Student: The argument that information causality gives S ≤ 2√2 assigns one bias E = S/4 to every box. My photon pairs come from a BBO (β-barium borate) crystal, with S = 2.7. I have four correlators, not one. What entitles you to merge them?

Lecturer: Let me state the conventions, and then we can see where the merging happens. For each pair Alice chooses an input bit x and gets an output bit A. Bob chooses y and gets B. I assume that the pairs are independent and identical, that every pair gives an output on both sides, and that neither side's output statistics depend on the other side's input. Write C_xy = P(A = B) − P(A ≠ B) and

S = C₀₀ + C₁₀ + C₀₁ − C₁₁.

A PR box obeys A⊕B = xy, with ⊕ for addition modulo 2, and has S = 4. The bias of your pairs towards that rule is C₀₀, C₁₀, C₀₁ or −C₁₁, depending on the inputs. The assumption you are questioning is that these four biases are equal. Then each of them is E = S/4.

Student: And where does the derivation need that?

Lecturer: Start with one level. Alice holds two independent, uniform bits a₀ and a₁. She inputs x = a₀⊕a₁ and sends the single bit M = a₀⊕A. Bob wants the bit a_y, inputs y, and guesses g = M⊕B = a₀⊕A⊕B. If the PR rule holds, g = a₀⊕(a₀⊕a₁)y = a_y. If it fails, the guess is wrong. Since x is uniform even when a_y is known, the bias of Bob's guess is an average over x:

E₀ = (C₀₀ + C₁₀)/2 when he wants a₀,
E₁ = (C₀₁ − C₁₁)/2 when he wants a₁.

Student: So half of the merging is done by the protocol itself.

Lecturer: Yes. Differences between x = 0 and x = 1 average out. What survives is a difference between E₀ and E₁. Define

E = (E₀ + E₁)/2 = S/4 and δ = (E₀ − E₁)/2.

Student: With two levels there are three pairs and four data bits. Couldn't the errors of different pairs become correlated through the inputs?

Lecturer: Check it. Two lower pairs encode two data bits each, which gives two messages. Alice does not send them. She encodes them with the third pair, as if they were data, and sends the one resulting bit. Bob decodes the message he needs, then the data bit inside it. His guess is wrong if exactly one of the two pairs he uses breaks the PR rule, because two errors cancel.

The input of the upper pair is the sum of the two lower messages. The message Bob doesn't need contains a fresh uniform data bit, so this sum is uniform and independent of everything that happened in the lower pair he uses. The two errors are therefore independent, and their biases multiply. The same step repeats at each further level. For n levels and 2ⁿ data bits, a data bit whose address K contains k ones is guessed with bias

z_K = E₀ⁿ⁻ᵏ E₁ᵏ.

Student: Then equal biases enter right there, by turning every z_K into Eⁿ.

Lecturer: That is the place. Now add the information. Bob's error is independent of the value of the bit he wants, so a guess with bias z carries

f(z) = 1 − h((1+z)/2) bits,

where h is the binary entropy with logarithms to base 2. Information causality is the postulate that, for independent data bits and one sent bit, the sum I = Σ_K f(z_K) is at most 1. With δ = 0 the sum is I = 2ⁿ f(Eⁿ). Two derivatives give

f″(z) = 1/[(1 − z²) ln 2] for |z| < 1.

Since f(0) = f′(0) = 0 and f″ ≥ 1/ln 2, integrating twice gives f(z) ≥ z²/(2 ln 2). Hence

I ≥ (2E²)ⁿ/(2 ln 2).

If 2E² > 1, the right side passes one bit at some n. The postulate for all n thus requires E ≤ 1/√2, which is S ≤ 2√2.

Student: Now put my unequal biases back. If E₀ is larger than E₁, some data bits are guessed better and others worse. I'd expect a correction proportional to δ, with a sign that depends on which input is better.

Lecturer: Exchange E₀ and E₁. That changes δ into −δ and relabels the addresses, while the sum over all addresses stays the same. So I is even in δ, and a linear term cannot appear.

Student: Fine, but the quadratic term could have either sign.

Lecturer: Then we derive it. Two sums over the addresses are enough:

Σ_K z_K = (E₀ + E₁)ⁿ = (2E)ⁿ,
Σ_K z_K² = (E₀² + E₁²)ⁿ = (2E² + 2δ²)ⁿ.

The first says that the mean of z_K over the 2ⁿ addresses is Eⁿ, whatever δ is. The second gives the variance:

(E² + δ²)ⁿ − E²ⁿ = n E²ⁿ⁻² δ² + O(δ⁴).

Expand f about the mean. The f′ term vanishes because deviations from the mean add to zero. The f″ term is half of f″(Eⁿ) times the variance, times 2ⁿ addresses. For 0 < E < 1,

I = 2ⁿ f(Eⁿ) + n 2ⁿ⁻¹ E²ⁿ⁻² δ² / [(1 − E²ⁿ) ln 2] + O(δ⁴).

The correction is positive. Spreading the biases at fixed S raises the total information.

Student: So the better guesses win more than the worse ones lose.

Lecturer: Because f is convex. That also gives I ≥ 2ⁿ f(Eⁿ) without any expansion, by Jensen's inequality.

Student: Give me the size for two levels and S = 2.7.

Lecturer: S fixes E = 0.675, but it does not fix δ. I'll take an assumed δ = 0.1, so E₀ = 0.775 and E₁ = 0.575. These are numbers for a model of your source; your four correlators would replace them. For n = 2 the correction is

ΔI = 4E²δ² / [(1 − E⁴) ln 2] = 0.0332 bits.

The equal-bias total is 0.622 bits, so the correction is 5.3 percent of it.

Student: You truncated a series. What does the full sum say?

Lecturer: There are four addresses. One has bias E₀² and carries 0.279 bits. Two have bias E₀E₁ and carry 0.148 bits each. One has bias E₁² and carries 0.0804 bits. Together that is 0.656 bits, an increase of 0.0342 bits over equal biases. The quadratic term leaves 0.0010 bits of that increase to the higher orders. The total is still below the one bit that was sent.

Student: Here is what worries me. You proved S ≤ 2√2 for equal biases, and my biases are unequal. Does the bound on S fail for me?

Lecturer: No, and there are two ways to see it. The first is to make the biases equal. For each pair, let Alice and Bob share a random bit r in advance, independent of the data. When r = 1, Bob inputs y⊕1 instead of y, and Alice replaces her output A by A⊕x. The new rule A⊕x⊕B = xy is the old rule A⊕B = x(y⊕1). So r = 1 exchanges E₀ and E₁, and averaging over r gives both the value E. S is unchanged, δ becomes zero, and no extra message was sent. The equal-bias proof then applies to the modified pairs, and so it bounds your S.

Student: But that deliberately throws away the increase you have just computed.

Lecturer: It does, which is why the second way gives more. Keep δ and use f(z) ≥ z²/(2 ln 2) address by address:

I ≥ (E₀² + E₁²)ⁿ/(2 ln 2).

The postulate for all n now requires E₀² + E₁² ≤ 1. In terms of S and δ this reads S²/8 + 2δ² ≤ 1, or

S ≤ 2√2 √(1 − 2δ²) = 2√2 (1 − δ²) + O(δ⁴).

So the first correction to the bound itself is −2√2 δ². For the assumed δ = 0.1 it is −0.0283 , and the full expression puts the limit at S = 2.800. Your 2.7 lies below it.

Student: Then I could have stopped at S. It is below 2√2, so the pairs are allowed.

Lecturer: That inference fails. Hold S at 2.7 and increase δ. The condition S²/8 + 2δ² ≤ 1 breaks when δ passes

δ* = √[(1 − S²/8)/2] = 0.211.

Take a second model box with the same S and an assumed δ = 0.25. Its biases are E₀ = 0.925 and E₁ = 0.425, both below 1. Its S satisfies the equal-bias bound, yet E₀² + E₁² = 1.036 exceeds 1.

Both boxes lie below the equal-bias bound 2√2, but the falling limit on S passes between them: the box with δ = 0.1 is under the curve and the one with δ = 0.25 is above it. The curve is the largest S that satisfies S²/8 + 2δ² ≤ 1, plotted against δ, and both boxes have S = 2.7.

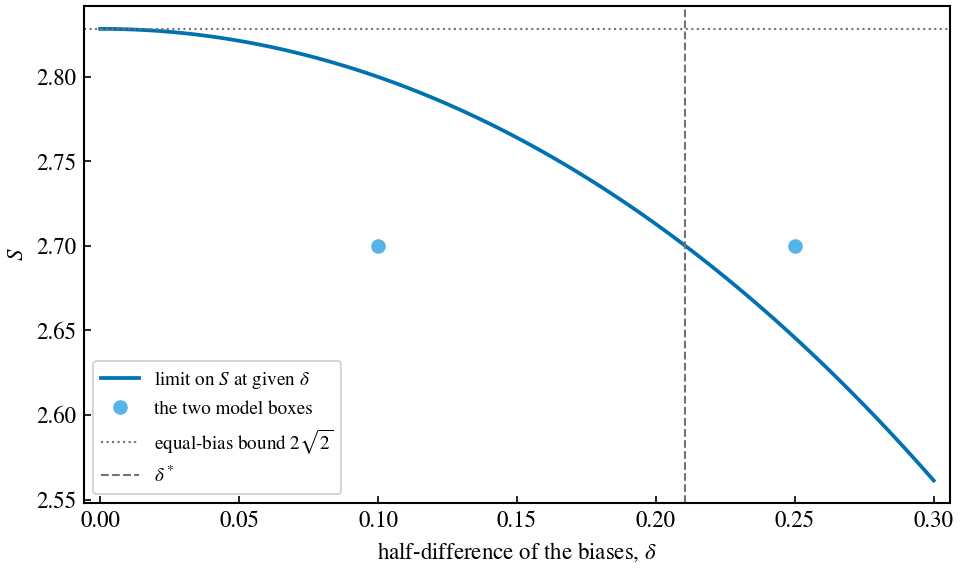

Student: Would my two-level nesting catch that box?

Lecturer: Its two-level total is 0.879 bits, still below one, so two levels do not catch it. At 10 levels the lower bound alone is 1.03 bits, carried by one sent bit. That box violates information causality although its S is below 2√2.

Student: So equal biases cost nothing when the question is how large S can be, but they do cost something when the question is whether a particular set of correlators is allowed.

Lecturer: Yes. For the first question, δ = 0 is the case that permits the largest S, and any box can be brought to it with shared random bits. For the second, compute E₀ and E₁ separately from your four correlators and add their squares. A sum above 1 rules the correlators out; that a sum of at most 1 allows them has not been shown here. In the two-level model with δ = 0.1, merging them hides 0.0342 bits.